Optimum hydrogen pressure between absorption and collector downtime

Hydrogen between a plasma source and its collector mirror removes debris from the path to the mirror, and it also absorbs the radiation that the mirror is meant to deliver. More gas lengthens the collector's life and dims the beam. The pressure that gives the greatest delivered power, averaged over running time and collector swaps, follows from two exponential laws and one cycle average.

1. Premises and conventions

The gas is at rest, ideal and uniform, with pressure p ≥ 0 and absolute temperature θ. Its number density is n = p/(k_B θ). The source emits radiation and debris at rates that do not depend on p. "Output" means the power that reaches the intermediate focus behind the collector, and ln is the natural logarithm.

(i) Radiation. The collector is an ellipsoid with the source at one focus and the intermediate focus at the other. The sum of the distances from any point of an ellipsoid to its two foci is the same, so every reflected ray crosses the same length ℓ of gas. Each molecule has the absorption cross-section σ_a at the working wavelength.

(ii) Debris. Collector life is judged at one patch of the mirror, at distance d from the source. A debris particle flies straight towards it until the gas removes it from its path, with effective removal cross-section σ_d per molecule. A removed particle does not reach the mirror. Each particle that arrives adds the same volume v to the deposit, and nothing takes the deposit away.

(iii) Replacement. The collector is swapped when the deposit at the patch reaches the thickness h. A swap takes a time t > 0, independent of p, during which there is no output and no debris. The new collector is clean.

(iv) Reflectance. The reflectance of the collector depends on the deposit thickness z at the patch through a function R(z), and not separately on p.

2. The transmission

In a path element dx a fraction n σ_a dx of the radiation is absorbed. The intensity I therefore obeys dI/dx = −n σ_a I, whose solution over the length ℓ is a factor exp(−n σ_a ℓ). With n = p/(k_B θ), the transmission is

A(p) = exp(−a p), a = σ_a ℓ/(k_B θ) > 0. (1)

3. The collector life

The same argument applies to debris. Let j₀ be the particle flux that would reach the patch without gas; the spreading of the debris with distance is already contained in j₀. Gas reduces the flux to

j(p) = j₀ exp(−n σ_d d) = j₀ exp(−s p), s = σ_d d/(k_B θ) > 0. (2)

The deposit grows at the constant rate v j(p) and reaches h after the running time

L(p) = h/[v j(p)] = T exp(s p), T = h/(v j₀). (3)

Here T is the collector life without gas, counted in running time.

4. The average output

At running time τ the deposit has the thickness hτ/L. Let P_s be the power that would reach the focus with no gas and a reflectance of one. The mean output during a run is then

P_s exp(−a p) (1/L) ∫₀ᴸ R(hτ/L) dτ.

The substitution u = τ/L turns this into

P₀ exp(−a p), P₀ = P_s ∫₀¹ R(hu) du. (4)

The integral over u contains neither L nor p. A reflectance that falls during the run therefore changes P₀ and leaves the dependence on pressure as it was.

One full cycle consists of a run of length L and a swap of length t. It delivers the energy P₀ exp(−a p) L in the time L + t. The average output over whole cycles is

W(p) = P₀ exp(−a p) L/(L + t).

Dividing numerator and denominator of the last fraction by L, and using (3), gives

W(p) = P₀ exp(−a p)/[1 + r exp(−s p)], r = t/T. (5)

The first factor falls with pressure. The fraction of time spent running, U(p) = 1/[1 + r exp(−s p)], rises with it.

5. The maximum

Since W is positive, W and ln W are greatest at the same pressure. Write

q(p) = r exp(−s p), so that dq/dp = −s q.

Then ln(W/P₀) = −a p − ln(1 + q), and its derivative is

D(p) = d ln W/dp = −a + s q/(1 + q). (6)

The first term is the relative loss of light per unit of added pressure. The second is the relative gain in the running fraction U per unit of added pressure.

A second differentiation uses d[q/(1 + q)]/dq = 1/(1 + q)²:

dD/dp = −s² q/(1 + q)² < 0. (7)

Thus D falls strictly as p rises. It can vanish at one pressure at most, and if it does, W rises below that pressure and falls above it. As p → ∞, q → 0 and D → −a < 0. Whether there is a maximum at positive pressure is therefore decided by the sign of D at p = 0:

D(0) = −a + s r/(1 + r). (8)

Case 1: D(0) > 0. Multiplication by 1 + r turns this condition into r(s − a) > a. Because r and a are positive, it requires s > a. By continuity D has a zero, and by (7) this zero is unique. Setting (6) to zero gives

s q = a(1 + q),
q(s − a) = a,
q* = a/(s − a). (9)

With q* = r exp(−s p*), this becomes exp(s p*) = r(s − a)/a. Taking the logarithm and restoring r = t/T gives the result:

p* = (1/s) ln[(t/T)(s − a)/a]. (10)

The argument of the logarithm exceeds one exactly when r(s − a) > a, so p* is positive in this case.

Case 2: D(0) ≤ 0. By (7), D is negative at every p > 0. The output falls from the start, and the greatest output is at p = 0. This case includes every s ≤ a, since then s r/(1 + r) < s ≤ a. It also includes s > a when the logarithm in (10) is zero or negative.

Since r/(1 + r) = t/(T + t), the condition for using gas can be written

s/a > 1 + T/t. (11)

A collector that lasts long compared with its swap time thus demands a larger ratio of debris removal to absorption before any gas pays.

6. What holds at the optimum

Let ε = a/s. From (1) and (2),

ε = σ_a ℓ/(σ_d d), (12)

in which the temperature has cancelled. The results below belong to Case 1, where 0 < ε < 1.

Life and running fraction. Putting (10) into (3) gives

L* = T (t/T)(s − a)/a = t(1 − ε)/ε. (13)

The life without gas has dropped out: a dirtier source calls for a higher pressure, which restores the same optimum life. The running fraction is

U* = 1/(1 + q*) = (s − a)/s = 1 − ε. (14)

At the optimum, the fraction of time lost to swaps is therefore ε, whatever T and t are within Case 1.

Output. The transmission is exp(−a p*) = exp(−ε s p*), so

W*/P₀ = (1 − ε) [r(1 − ε)/ε]^(−ε). (15)

Weak absorption. Hold r and s fixed and let a, hence ε, tend to zero. The logarithm of (15) is

ln(W*/P₀) = −ε ln(r/ε) + (1 − ε) ln(1 − ε).

Since (1 − ε) ln(1 − ε) = −ε + O(ε²),

ln(W*/P₀) = −ε[1 + ln(r/ε)] + O(ε²). (16)

Because ε ln(1/ε) → 0, the optimum output tends to P₀. The optimum pressure, p* = (1/s) ln[r(1 − ε)/ε], meanwhile grows without bound, but as a logarithm. Weak absorption thus permits a high pressure whose total absorption still tends to zero.

7. The cost of a wrong pressure

Let the pressure be p* + δ, with p* + δ ≥ 0. Then q = q* exp(−s δ). With 1/(1 + q*) = 1 − ε and q*/(1 + q*) = ε, equation (5) gives

W(p* + δ)/W* = exp(−a δ)/[1 − ε + ε exp(−s δ)]. (17)

For small δ the first derivative of ln W vanishes. The second, from (7) and (9), is −s² q*/(1 + q*)² = −a(s − a). Hence

ln[W(p* + δ)/W*] = −½ a(s − a) δ² + O(δ³). (18)

To compare the two signs of δ, let δ > 0, δ ≤ p*, and define

g(δ) = ln W(p* + δ) − ln W(p* − δ).

Then g(0) = 0 and g′(δ) = D(p* + δ) + D(p* − δ). With c = exp(s δ) + exp(−s δ), equation (6) gives

g′(δ) = −2a + s S(c), S(c) = (2q*² + q*c)/(1 + q*² + q*c). (19)

The derivative of S is

dS/dc = q*(1 − q*²)/(1 + q*² + q*c)²,

which is positive if q* < 1, that is, if a < s/2. At c = 2, S = 2q*/(1 + q*) = 2a/s. For δ > 0, c > 2, so S > 2a/s and g′ > 0. It follows that g > 0. When a < s/2, a pressure too high by δ costs less output than a pressure too low by δ.

8. Numerical illustration: a gadolinium source in hydrogen

Consider a model gadolinium-plasma source used at a wavelength of 6.7 nm, with H₂ at 300 K. The numbers that follow are assumed parameters of the model. The absorption cross-section per H₂ molecule is σ_a = 5 × 10⁻²⁵ m², and the optical path is ℓ = 2 m. The effective removal cross-section for gadolinium debris is σ_d = 10⁻²¹ m², and the patch lies at d = 0.2 m. The collector life without gas is T = 10000 s, and a swap takes t = 100000 s.

Equations (1) and (2) give

a = 2.41 × 10⁻⁴ Pa⁻¹,
s = 0.0483 Pa⁻¹.

Their ratio is ε = 0.00500, and r = t/T = 10. The condition for using gas is met, since s/a = 200 exceeds 1 + T/t = 1.10.

The argument of the logarithm in (10) is r(s − a)/a = 1990, and its logarithm is 7.596. Division by s gives

p* = 157 Pa.

At this pressure the collector runs for L* = 1.99 × 10⁷ s between swaps. The following table compares the optimum with no gas and with pressures 50 Pa below and above it. The last column is the product of the two before it.

Pressure (Pa) | Transmission | Running fraction | W/P₀
0 | 1 | 0.09091 | 0.09091
107.3 | 0.9744 | 0.9468 | 0.9226
157.3 | 0.9627 | 0.9950 | 0.9579
207.3 | 0.9512 | 0.9996 | 0.9508

The optimum pressure multiplies the average output by 10.5 compared with running without gas. At the optimum, absorption takes a fraction 0.0373 of the light, while swaps take a fraction 0.00500 of the time. The absorption loss is the larger of the two, although the gas absorbs weakly. The last column also shows the asymmetry derived from (19): the pressure below the optimum gives less output than the pressure equally far above it.

The average output W/P₀ rises steeply with the running fraction U at low pressure, then falls slowly with the transmission A beyond the optimum. The three quantities are plotted against hydrogen pressure, with a = 2.41 × 10⁻⁴ Pa⁻¹, s = 0.0483 Pa⁻¹ and r = 10 held fixed.

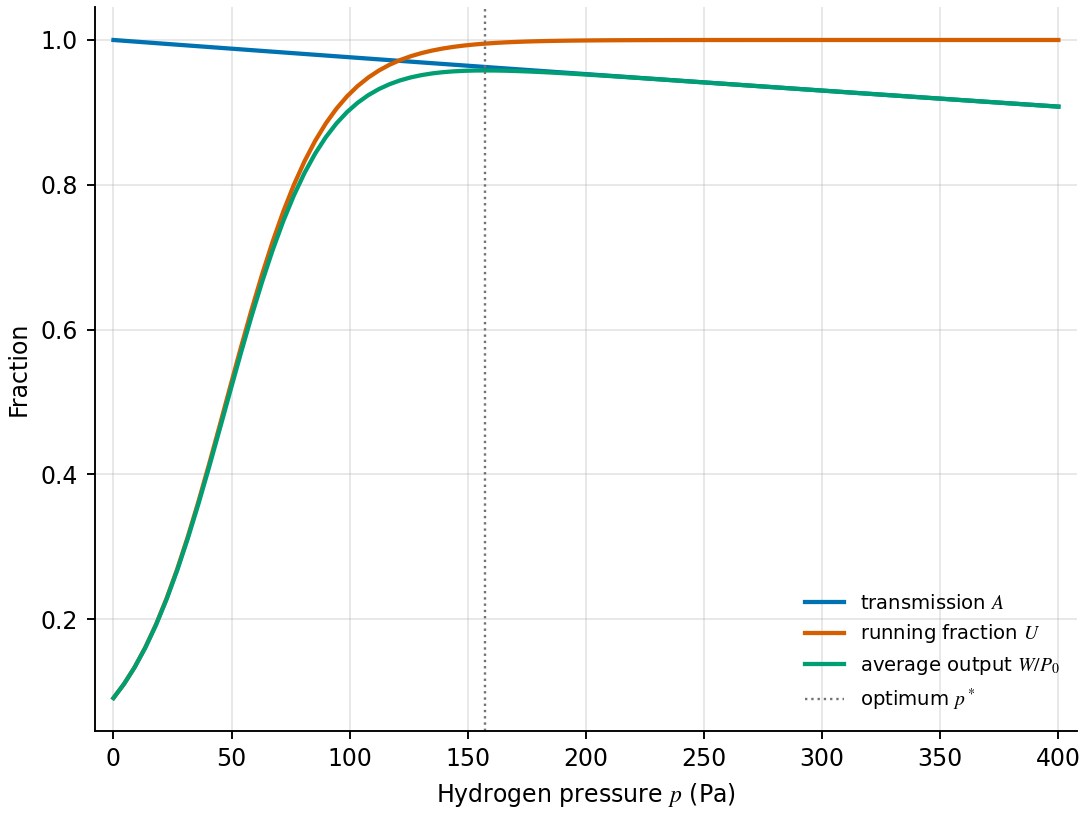

These values belong to the model with its assumed cross-sections, lengths and times. In that model, the best hydrogen pressure is 157 Pa, and the average output there is 95.8 percent of P₀.